# Pauthenier's field-charging law: comments in the margin

**To the statement: symbols and premises.** A sphere of diameter $d=2a$ and relative permittivity $\varepsilon_r$ sits in a uniform field $E$. Positive ions of charge $e$ and mobility $Z$ have number density $N$ far from it. The law reads

$$q(t)=q_s\,\frac{t}{t+t_0},\qquad q_s=\frac{3\varepsilon_r}{\varepsilon_r+2}\,\pi\varepsilon_0 d^2E,\qquad t_0=\frac{4\varepsilon_0}{NeZ}.$$

The sphere starts uncharged. The relative permittivity of air is set to 1, the space charge of the ions is left out, and the collected charge is taken as uniform over the surface. The ion flow is steady at each value of $q$. Write $p=3\varepsilon_r/(\varepsilon_r+2)$, $\kappa=(\varepsilon_r-1)/(\varepsilon_r+2)$ and $s=q/q_s$, so that $p=1+2\kappa$.

**To the numbers: the precipitator.** The field is 500 kV/m, the temperature 300 K and the residence time 1 s. A model silica sphere of 2000 nm diameter has an assumed relative permittivity of 4. The ions have an assumed density of 10⁸ cm⁻³, an assumed mobility of 1.5 cm²/(V s) and an assumed mass of 130 amu. Then $t_0$ is 14.7 ms, and the law gives the sphere 684 elementary charges at the end of its stay.

## A wrong attempt

**Wrong from here to the end of this section.** The task is to find the charge on a sphere of the same model material, 50 nm in diameter, after the same stay.

1. The ions follow the field, so their current density is $\mathbf j=neZ\,\mathbf E_{\rm tot}$, with $n$ the local ion density.
2. Integrated over the part of the surface where the field points inward, this gives $dq/dt=(q_s/t_0)(1-s)^2$.
3. Hence $s=t/(t+t_0)$, with a time constant that does not depend on $d$.
4. With the smaller diameter inserted, $q$ is 0.428 elementary charges.

**Wrong answer:** 0.428 elementary charges.

## The symptom

**To line 4: a charge below one ion.** A single sphere carries a whole number of elementary charges, so the answer could at best be a mean over many spheres. A mean of 0.428 would leave at least 57 percent of them uncharged. Yet the attempt's own current onto an uncharged sphere, $q_s/t_0$, delivers one ion in a mean time $et_0/q_s$, which is 34.0 ms. The answer contradicts the current from which it was derived.

**To the word "saturation": compare it with thermal energy.** A charge $q$ on the sphere gives an ion at its surface the Coulomb energy $qe/(4\pi\varepsilon_0a)$. At $q=q_s$, divided by $k_BT$, this is

$$\frac{q_s e}{4\pi\varepsilon_0 a\,k_BT}=p\,w,\qquad w=\frac{eEa}{k_BT}.$$

For the small sphere $pw$ is 0.967. The repulsion that is supposed to end the charging is lower than $k_BT$, so thermal motion carries ions over it.

## The faulty line

**To line 1: a term is missing.** The current density of ions that drift and diffuse is

$$\mathbf j=neZ\,\mathbf E_{\rm tot}-eD\,\nabla n,\qquad D=\frac{Zk_BT}{e},$$

where the second relation is Einstein's, for ions in thermal equilibrium with the gas. Measure lengths in $a$, fields in $E$ and densities in $N$. The diffusion term then carries the factor $1/w$ relative to the drift term. This factor is 0.0517 for the 2000 nm sphere and 2.07 for the 50 nm sphere. Line 1 drops a term whose coefficient, for the small sphere, is larger than that of the term it keeps.

## The mended derivation

### Drift: the limit of large $w$

**To "the field at the surface".** With $\mu=\cos\theta$ measured from the direction of $E$, the potential outside is

$$\phi=-Er\mu+\kappa E\,\frac{a^3\mu}{r^2}+\frac{q}{4\pi\varepsilon_0r}.$$

Its radial field at $r=a$ is $E_r=pE\mu+q/(4\pi\varepsilon_0a^2)$. Since $q_s=4\pi\varepsilon_0a^2pE$, this equals $pE(\mu+s)$. The field points inward where $\mu<-s$.

**To "the density at the surface is $N$".** Without diffusion, steady flow requires $\nabla\cdot(n\mathbf E_{\rm tot})=0$. As $\nabla\cdot\mathbf E_{\rm tot}=0$ outside the sphere, $n$ is constant along each field line. It remains to show that the incoming lines begin far away and not on the sphere itself. At the surface the potential is $-(1-\kappa)Ea\mu$ plus a constant, which falls as $\mu$ rises because $\kappa<1$ for finite $\varepsilon_r$. Every point where lines leave has a larger $\mu$, hence a lower potential, than every point where lines enter. A field line runs from high to low potential, so none can leave the sphere and return to it. The incoming lines bring the far density $N$.

**To the square in the rate.** The current is

$$\frac{dq}{dt}=NeZ\,2\pi a^2pE\int_{-1}^{-s}\bigl[-(\mu+s)\bigr]d\mu=NeZ\,\pi a^2pE\,(1-s)^2.$$

One factor $1-s$ comes from the shrinking range of $\mu$, the other from the weaker inward field on it. Division by $q_s$ gives $ds/dt=(1-s)^2/t_0$. With $s(0)=0$ this integrates to $1/(1-s)=1+t/t_0$, which is Pauthenier's law.

### Diffusion: the limit of small $w$

**To the field that is now dropped.** For small $w$ the leading-order model sets the applied field to zero and keeps the repulsion by the collected charge. The image force on an ion is left out. Let

$$x=\frac{qe}{4\pi\varepsilon_0a\,k_BT},$$

so that an ion at distance $r$ has the energy $k_BT\,xa/r$.

**To the flow towards the sphere.** Let $J$ be the number of ions arriving per unit time. In steady flow it is the same through every concentric sphere:

$$J=4\pi r^2D\left(\frac{dn}{dr}-\frac{xa}{r^2}\,n\right)=4\pi r^2D\,e^{-xa/r}\,\frac{d}{dr}\left(n\,e^{xa/r}\right).$$

Divide by $4\pi r^2D\,e^{-xa/r}$ and integrate from $a$ to infinity. With $n_a$ the density at the surface,

$$N-n_ae^x=\frac{J}{4\pi D}\int_a^\infty\frac{e^{xa/r}}{r^2}\,dr=\frac{J}{4\pi Da}\,\frac{e^x-1}{x}.$$

**To the boundary condition.** Setting $n_a=0$ would let the surface absorb without any limit from the thermal speed. The model instead takes the one-way thermal flux $n_a\bar c/4$ as the absorbed flux, with $\bar c=\sqrt{8k_BT/(\pi m)}$ for ions of mass $m$. Over the whole surface this gives $J=\pi a^2\bar c\,n_a$. Elimination of $n_a$ yields

$$J=\frac{4\pi aDN}{(e^x-1)/x+g\,e^x},\qquad g=\frac{4D}{a\bar c}.$$

At $x=0$ the quotient $(e^x-1)/x$ takes its limit 1. For the small sphere $g$ is 2.81.

**To the time constant, which returns.** From $dq/dt=eJ$ and Einstein's relation,

$$\frac{dx}{dt}=\frac{4}{t_0}\,\frac{1}{(e^x-1)/x+g\,e^x}.$$

The same $t_0$ sets the scale, since $4/t_0=NeZ/\varepsilon_0$. Separation of variables gives the mended law for an initially uncharged sphere:

$$\frac{4t}{t_0}=\int_0^x\frac{e^y-1}{y}\,dy+g\,(e^x-1),\qquad q=\frac{4\pi\varepsilon_0a\,k_BT}{e}\,x.$$

The right side grows without bound with $x$, so this charge has no saturation value.

**To the root.** For the 50 nm sphere after 1 s the solution is $x$ = 4.48, which means 2.01 elementary charges.

**To the treatment of charge as continuous.** The same rate can be used with whole ions. Let $h=e^2/(4\pi\varepsilon_0a\,k_BT)$ be the value of $x$ for one elementary charge. If arrivals at fixed charge are independent, a sphere that holds $k$ ions waits for the next one for a mean time $1/J$, taken at $x=kh$:

$$\tau_k=\frac{t_0h}{4}\left[\frac{e^{kh}-1}{kh}+g\,e^{kh}\right].$$

The mean arrival times are sums of these waits. They are 31.2 ms for the first ion, 276 ms for the second and 2.42 s for the third. The stay of 1 s falls between the second and the third, in accord with the continuous result.

## The size of the error

**For the small sphere in this precipitator.** The wrong attempt gives 0.428 elementary charges and the mended model 2.01. The attempt is too low by a factor of 4.71, or by 78.7 percent of the mended value. The electric force $qE$ is too low by the same factor. The mended value belongs to the model with the applied field set to zero, while $w$ here is 0.484; the corrections of higher order in $w$ are not included.

The plot below shows the charge on the 50 nm sphere against time from the wrong attempt, with the field at 500 kV/m, and from the mended model, with the applied field set to zero; both take the temperature as 300 K and use the same assumed ion properties. The two curves start close together, but the wrong attempt levels off below one elementary charge while the mended charge keeps rising, ever more slowly on the scale of the residence time and beyond.

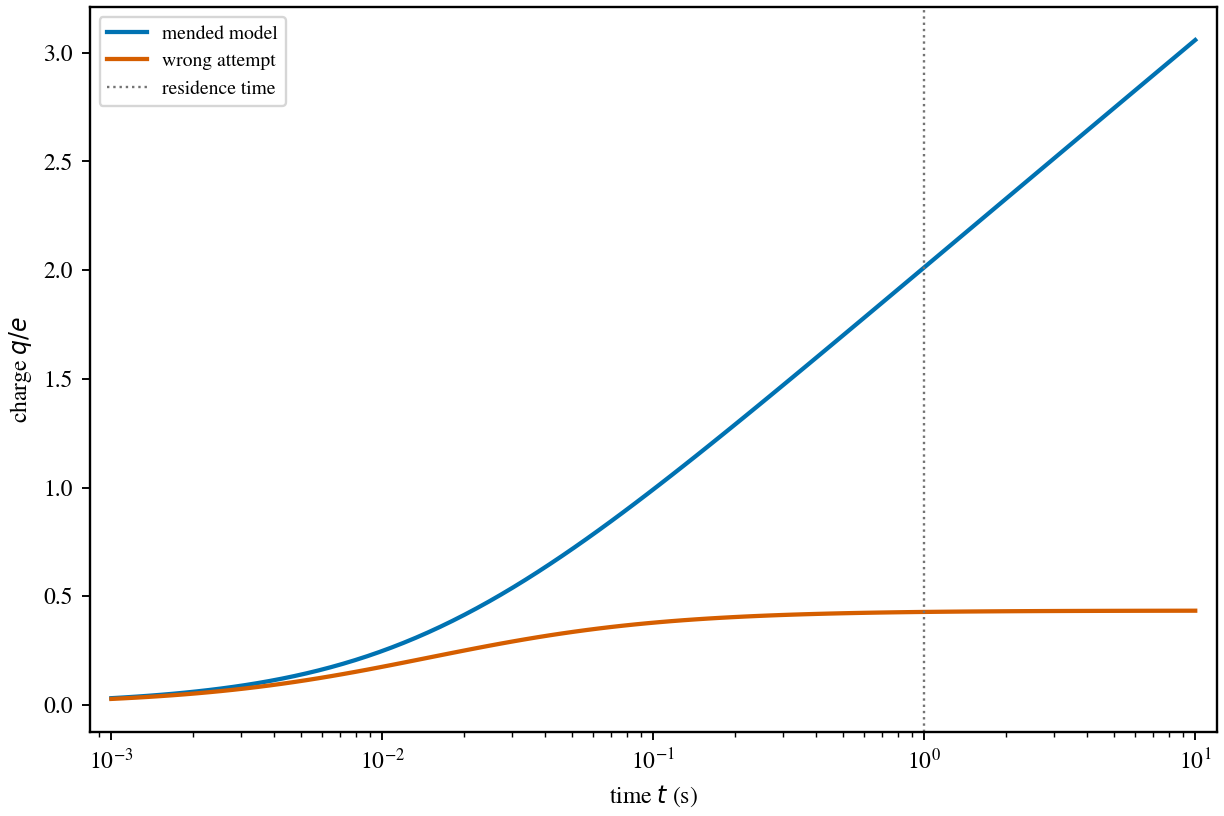

**For the 2000 nm sphere: what "saturation" leaves out.** Here $w$ is 19.3, and the drift law supplies the leading term. Its $q_s$ is the charge at which drift stops, and diffusion can carry the charge beyond it. To find the energy this costs, follow an ion inward along the upstream axis at $r=\rho a$. For $s>1$ the outward field there is

$$E\left(\frac{ps}{\rho^2}-1-\frac{2\kappa}{\rho^3}\right).$$

It vanishes at $\rho=b$, where $s=(b^3+2\kappa)/(pb)$. This $s$ rises with $b$ for $b>1$, so each excess charge has one such point. From $b$ to the surface the ion climbs a barrier of height

$$\frac{\Delta U}{k_BT}=w\int_1^b\left(\frac{ps}{\rho^2}-1-\frac{2\kappa}{\rho^3}\right)d\rho=w\,(b-1)^2\left(1-\frac{\kappa}{b^2}\right).$$

A barrier of one $k_BT$ corresponds to $b$ = 1.27 and to a charge 20.3 percent above $q_s$. This percentage is the thermal scale of the charge that the drift law omits for the large sphere. It is not the excess collected within a given time, which requires the drift-diffusion equation with both fields present.